Dielectric breakdown threshold of a Mott insulator

In a Mott insulator with one particle per site, a doublon is a mobile doubly occupied site and a hole is a mobile empty site. Creating one of each costs at least the charge gap Δ. We derive the rate at which a uniform field creates such pairs, and we define the breakdown threshold E_th as the field scale in the exponent of that rate. At each line marked "Predict", work out an answer before reading on.

1. Premises

P1 (system). We take the Hubbard ring

H = −J Σ_(j,σ) (c†_(j+1,σ) c_(j,σ) + h.c.) + U Σ_j n_(j,↑) n_(j,↓).

Here c† creates a fermion of spin σ on site j, n counts the fermions, J > 0 is the hopping energy and U > 0 the on-site repulsion. The lattice spacing is a, and the ring length L exceeds every other length by far. The ring is half filled, isolated and initially in its ground state. A uniform field E exerts a force of magnitude eE on each particle, with e > 0. It enters as a time-dependent phase of the hopping term, which shifts wave numbers at the rate eE/ħ.

P2 (spectrum). Consider a doublon of wave number k and a hole of wave number −k, each measured from its band minimum. The Bethe-ansatz solution of Lieb and Wu gives their total energy W(k), which can be written with a parameter θ as

W = (16J/π) Σ K₁(nx) cosh(nθ)/n,   (1)

ka = (4/π) Σ K₀(nx) sinh(nθ)/n.   (2)

Here x = 2πJ/U, and K₀ and K₁ are modified Bessel functions. From here on Σ runs over n = 1, 3, 5, … The series converge for |Re θ| < x, which includes the band minimum and the whole imaginary θ axis. The gap is the value at θ = 0:

Δ = (16J/π) Σ K₁(nx)/n.   (3)

P3 (model of the dynamics). Each allowed k carries one independent two-level system, with "no pair" as its lower level and "one pair" as its upper level, a distance W(k) above. The allowed k are spaced by 2π/L in a zone of width 2π/a. The field pulls doublon and hole in opposite directions, and we orient k so that ħ dk/dt = eE. Spin excitations and interactions between pairs are left out, and the pairs are taken to be dilute. The rates below are results of this model.

P4 (Dykhne's formula). Let a real symmetric two-level Hamiltonian be analytic in time t, with a level spacing W that has a nonzero minimum at t = 0. Let the transition be controlled by one simple zero t_c of W² in the upper half of the complex t plane. In the adiabatic limit G ≫ 1, a system that enters in the lower level leaves in the upper level with probability

P = exp(−G),   G = (2/ħ) Im ∫₀^(t_c) W dt.   (4)

We take the systems of P3 to meet these conditions, with the controlling zero being the first one reached from the band minimum along the imaginary direction.

2. Where the pair energy vanishes

Predict: for real k a pair costs at least Δ, yet (4) needs a zero of W. Which θ makes every term of (1) vanish at once?

Put θ = iφ. Then cosh(nθ) = cos(nφ) and sinh(nθ) = i sin(nφ). The energy stays real, while the wave number becomes imaginary, k = iκ:

W = (16J/π) Σ K₁(nx) cos(nφ)/n,   κa = (4/π) Σ K₀(nx) sin(nφ)/n.   (5)

Since n is odd, every cosine vanishes at φ = π/2. We write the value of κ there as 1/ξ:

a/ξ = (4/π) Σ (−1)^((n−1)/2) K₀(nx)/n.   (6)

A wave with k = i/ξ decays over the distance ξ. Thus ξ is the decay length of a doublon-hole pair continued to zero energy, and we call it the correlation length.

Now let δ = π/2 − φ. By (5), W is odd in δ and κ is even in δ. To leading order W ∝ δ and 1/ξ − κ ∝ δ², so W² ∝ 1/ξ − κ. This is the simple zero that P4 requires.

3. A static field

Predict: in a constant field, how does G depend on E? Try to answer by a change of variable, without doing any integral.

Choose t = 0 as the moment at which a given two-level system passes k = 0. Then k = eEt/ħ, and the zero k = i/ξ is reached at

t_c = iħ/(eEξ).   (7)

Along the path from 0 to t_c we have dt = iħ dκ/(eE). Substitution in (4) gives

G = (2/(eE)) ∫₀^(1/ξ) W(iκ) dκ.

The integral is a property of the ring without the field, so G is proportional to 1/E. We write

P = exp(−πE_th/E),   eE_th = (2/π) ∫₀^(1/ξ) W(iκ) dκ.   (8)

This fixes the convention for the threshold, including the factor π in the exponent.

To evaluate the integral, use φ as the variable. From (5),

dκ = (4/(πa)) Σ K₀(nx) cos(nφ) dφ.

For odd n and m, the integral of cos(nφ) cos(mφ) from 0 to π/2 is π/4 if n = m and zero otherwise. The double sum therefore collapses to a single sum, with the prefactor (2/π)(16J/π)(4/(πa))(π/4):

eE_th = (32J/(π²a)) Σ K₀(nx) K₁(nx)/n.   (9)

Within P1 to P4, this is the threshold for any U > 0.

4. The threshold for a small gap

Predict: a threshold force is an energy divided by a length. Which combination of Δ and ξ do you expect, and what curve does W(iκ) trace if one term of each series dominates?

Take U ≪ 2πJ, that is x ≫ 1. For large argument z, both K₀(z) and K₁(z) approach √(π/(2z)) exp(−z). The gap (3) is then exponentially small. At fixed θ, the terms with n = 3 are smaller than those with n = 1 by a factor of order exp(−2x). Keeping n = 1 leaves

Δ = (16J/π) K₁(x),   a/ξ = (4/π) K₀(x),

and (1) and (2) become W = Δ cosh θ and kξ = sinh θ. With cosh²θ − sinh²θ = 1 we obtain the hyperbola

W = Δ √(1 + ξ²k²) = √(Δ² + 4ħ²v²k²),   v = Δξ/(2ħ).   (10)

Each carrier has the energy W/2, so v is its limiting group velocity for |k|ξ ≫ 1. The one-term expressions give v = (2Ja/ħ) K₁(x)/K₀(x). As x grows this tends to 2Ja/ħ, the Fermi velocity of the half-filled band at U = 0.

For imaginary k, (10) reads W = Δ √(1 − ξ²κ²). This is a quarter of an ellipse with semi-axes Δ and 1/ξ, and the area under it is πΔ/(4ξ). Multiplying by 2/π, as (8) demands, gives

E_th = Δ/(2eξ) = Δ²/(4eħv).   (11)

At threshold, the work done by the field over one correlation length is half the gap.

For a gap that is not small, we can still form the hyperbola (10) from the full Δ of (3) and the full ξ of (6). We call this the hyperbolic model. It has the same gap and the same complex zero as the Lieb-Wu spectrum, and its threshold is (11). Section 8 compares that value with (9).

Predict: which two-level Hamiltonian has the spacing (10), and which known formula then checks (11)?

With Pauli matrices σ_x and σ_z, take

H_k = (Δ/2) σ_z + ħvk σ_x.   (12)

Its eigenvalues are ±W/2. In the eigenbasis of σ_x, the diagonal energies ±ħvk cross at k = 0 and are coupled by V = Δ/2. Their difference changes at the rate α = 2veE. For a linear sweep from t = −∞ to t = +∞, the Landau-Zener formula gives, at any sweep rate,

P = exp(−2πV²/(ħα)) = exp(−πΔ²/(4ħveE)).

This is (8) with the threshold (11).

5. From a probability to a rate

Predict: P belongs to one passage through k = 0. How many passages occur per unit time, and what power of E does that put in front of the exponential?

In a time δt every wave number advances by eE δt/ħ. Since the allowed values are spaced by 2π/L, the number that pass k = 0 is LeE δt/(2πħ). Each completed passage leaves a pair with probability P. The number of pairs created per unit length and time is therefore

Γ = (eE/(2πħ)) exp(−πE_th/E).   (13)

The counting requires each system to arrive in its lower level. A given system returns to k = 0 after crossing the whole zone, which takes the Bloch period

T_B = 2πħ/(eEa).

Equation (13) thus describes the first Bloch period. During it the number of pairs created per site is ΓaT_B = P, so the diluteness assumed in P3 means P ≪ 1.

The rate is positive for every E > 0, and E_th marks a crossover in its size. As E → 0, the rate falls faster than any power of E. No finite order of perturbation theory in a static field reproduces it.

6. An oscillating field

Predict: (7) contains a time, ħ/(eEξ). Which dimensionless number decides whether a field of angular frequency Ω acts like a static one?

Let the field be E cos(Ωt), with ħΩ ≪ Δ, and use the hyperbolic model. We follow the system that sits at the band minimum when the field is absent. Integrating ħ dk/dt = eE cos(Ωt) gives

ξk = sin(Ωt)/γ,   γ = ħΩ/(eEξ).   (14)

The Keldysh parameter γ is Ω times the magnitude of the time (7). The system passes k = 0 once in every half period, and we apply (4) to one such passage.

Put t = iτ. Since sin(iΩτ) = i sinh(Ωτ), the spacing becomes

W = Δ √(1 − sinh²(Ωτ)/γ²).

It vanishes at sinh(Ωτ) = γ. Substitute y = sinh(Ωτ)/γ, which runs from 0 to 1 and has dτ = γ dy/(Ω √(1 + γ²y²)). Then

G = (2Δ/(ħΩ)) I(γ),   I(γ) = γ ∫₀¹ √(1 − y²)/√(1 + γ²y²) dy.   (15)

Predict: what must (15) give for γ ≪ 1? How does I grow for γ ≫ 1, and what does that do to the dependence of P on E?

For γ ≪ 1, expand 1/√(1 + γ²y²) = 1 − γ²y²/2 + … The integrals of √(1 − y²) and y²√(1 − y²) from 0 to 1 are π/4 and π/16. Hence I = (πγ/4)(1 − γ²/8 + …). Inserting γ from (14) and using (11),

G = (πE_th/E)(1 − γ²/8 + …).   (16)

The leading term does not contain Ω. It is the static tunnelling exponent at the peak field.

For γ ≫ 1, split the numerator in (15) as √(1 − y²) = 1 − [1 − √(1 − y²)]. The first part contributes arsinh γ, which approaches ln(2γ). In the second part, γ/√(1 + γ²y²) tends to 1/y. The limiting integral converges, because the bracket vanishes as y² at y = 0. With s = √(1 − y²) it is

∫₀¹ [1 − √(1 − y²)] dy/y = ∫₀¹ s ds/(1 + s) = 1 − ln 2.

Subtracting this from ln(2γ) gives I ≈ ln(4γ) − 1. A logarithm in the exponent turns P into a power:

P ≈ exp(2Δ/(ħΩ)) × (eEξ/(4ħΩ))^(2Δ/(ħΩ)).   (17)

The dependence on the field has changed from exp(−πE_th/E) to E^(2Δ/(ħΩ)), and the two regimes meet at γ of order one.

7. The power law as multiphoton absorption

Predict: if N photons bridge the gap, what power of E appears in the transition amplitude, and what power in the rate?

Let Δ = NħΩ. By (10) and (14), the second term of (12) is (Δ/(2γ)) sin(Ωt) σ_x. Each absorbed photon brings a matrix element of magnitude Δ/(4γ) = NħΩ/(4γ) and switches the level. To end in the upper level at the band minimum, we take N odd.

After j photons, the intermediate state is off resonance by (N − j)ħΩ in magnitude for odd j, and by jħΩ for even j. For j = 1, …, N − 1, each of these two sets runs through 2ħΩ, 4ħΩ, …, (N − 1)ħΩ. Perturbation theory of order N divides the product of the N matrix elements by the product of these N − 1 denominators. The effective coupling has the magnitude

M = ħΩ (N/(4γ))^N / [(N − 1)!!]²,   (18)

where (N − 1)!! = 2 × 4 × … × (N − 1).

On resonance, the amplitude gained in half a period π/Ω is πM/(ħΩ). For large N, Stirling's formula gives [(N − 1)!!]² ≈ π N^N exp(−N). The amplitude is then exp(N) (4γ)^(−N), and its square is (17), including the numerical factor.

Now hold NħΩ slightly above Δ and let E → 0. The golden-rule rate into the pair continuum is proportional to M², and hence to E^(2N). At the N-photon edge the rate therefore scales as E^(2Δ/(ħΩ)), which identifies γ ≫ 1 as the regime of multiphoton absorption.

8. Numerical illustration: potassium atoms in a tilted lattice

Take fermionic potassium atoms of mass m = 40 amu in two internal states, with one atom per site in a long one-dimensional optical lattice without a confining potential. A uniform force F lowers the energy by Fa from each site to the next. A time-dependent phase change of the site operators turns this tilt into the hopping phase of P1. For the bulk of the lattice we therefore use the formulas above with eE replaced by F and eE_th by F_th. Energies are quoted as frequencies, by dividing by h = 2πħ.

The assumed model parameters are a = 500 nm, J/h = 400 Hz and U/h = 2000 Hz. All results below belong to this model. With x = 1.26, equations (3), (6) and (10) give

Δ/h = 822 Hz,   ξ = 2.71 a,   v = 3.49 mm/s.

This v is 1.39 times its small-gap limit 2Ja/ħ. The threshold tilt per site is

F_th a/h = 152.4 Hz from the full series (9),

F_th a/h = 152.0 Hz from the hyperbolic model (11).

The two agree to better than one percent. The value from (9) corresponds to a force of 2.02 × 10⁻²⁵ N, or an acceleration F_th/m = 3.04 m/s².

Apply a static tilt Fa/h = 100 Hz. With the threshold (9), the exponent is πF_th/F = 4.79, so P = 0.00834. Equation (13) gives Γa = 0.834 pairs per site per second. Over the Bloch period T_B = 10 ms this amounts to 0.00834 pairs per site, so the pairs are dilute.

Predict: what happens to P and Γ if the tilt is halved?

The exponent doubles, so P is squared, and the prefactor of Γ is halved. At Fa/h = 50 Hz we obtain P = 6.96 × 10⁻⁵ and Γa = 0.00348 pairs per site per second.

Finally, let the tilt oscillate at ħΩ = Δ/N with N = 5, that is Ω/(2π) = 164 Hz. Equations (14) and (15) give, for one passage at three amplitudes,

Fa/h = 100 Hz:   γ = 0.608,   G = 4.58,   P = 0.0103

Fa/h = 10 Hz:   γ = 6.08,   G = 22.1,   P = 2.46 × 10⁻¹⁰

Fa/h = 5 Hz:   γ = 12.2,   G = 28.9,   P = 2.79 × 10⁻¹³

Predict: which of these lines describe tunnelling, and which describe multiphoton absorption?

The first line has γ < 1, and its exponent is within ten percent of the static value 4.79, so it lies on the tunnelling side. The other two have γ > 1. Between them the slope of ln P against ln F is 9.78, within five percent of the multiphoton power 2Δ/(ħΩ) = 10.

The plot below shows ln P from (15) against the tilt amplitude, together with its two limits, for the hyperbolic model at fixed N = 5 and Ω/(2π) = 164 Hz. Well above Fa/h = 60.8 Hz, where γ = 1, the result follows the static tunnelling exponent. At small amplitudes it approaches the straight line of the power law (17), and P is far larger than in a static tilt of the same size.

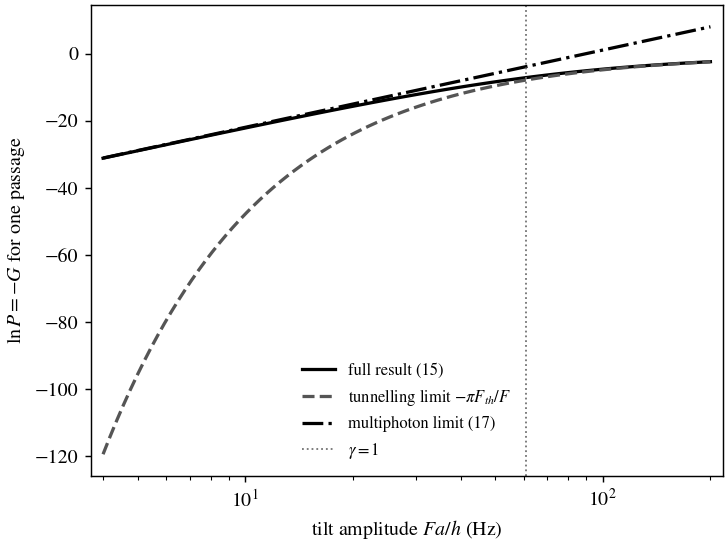

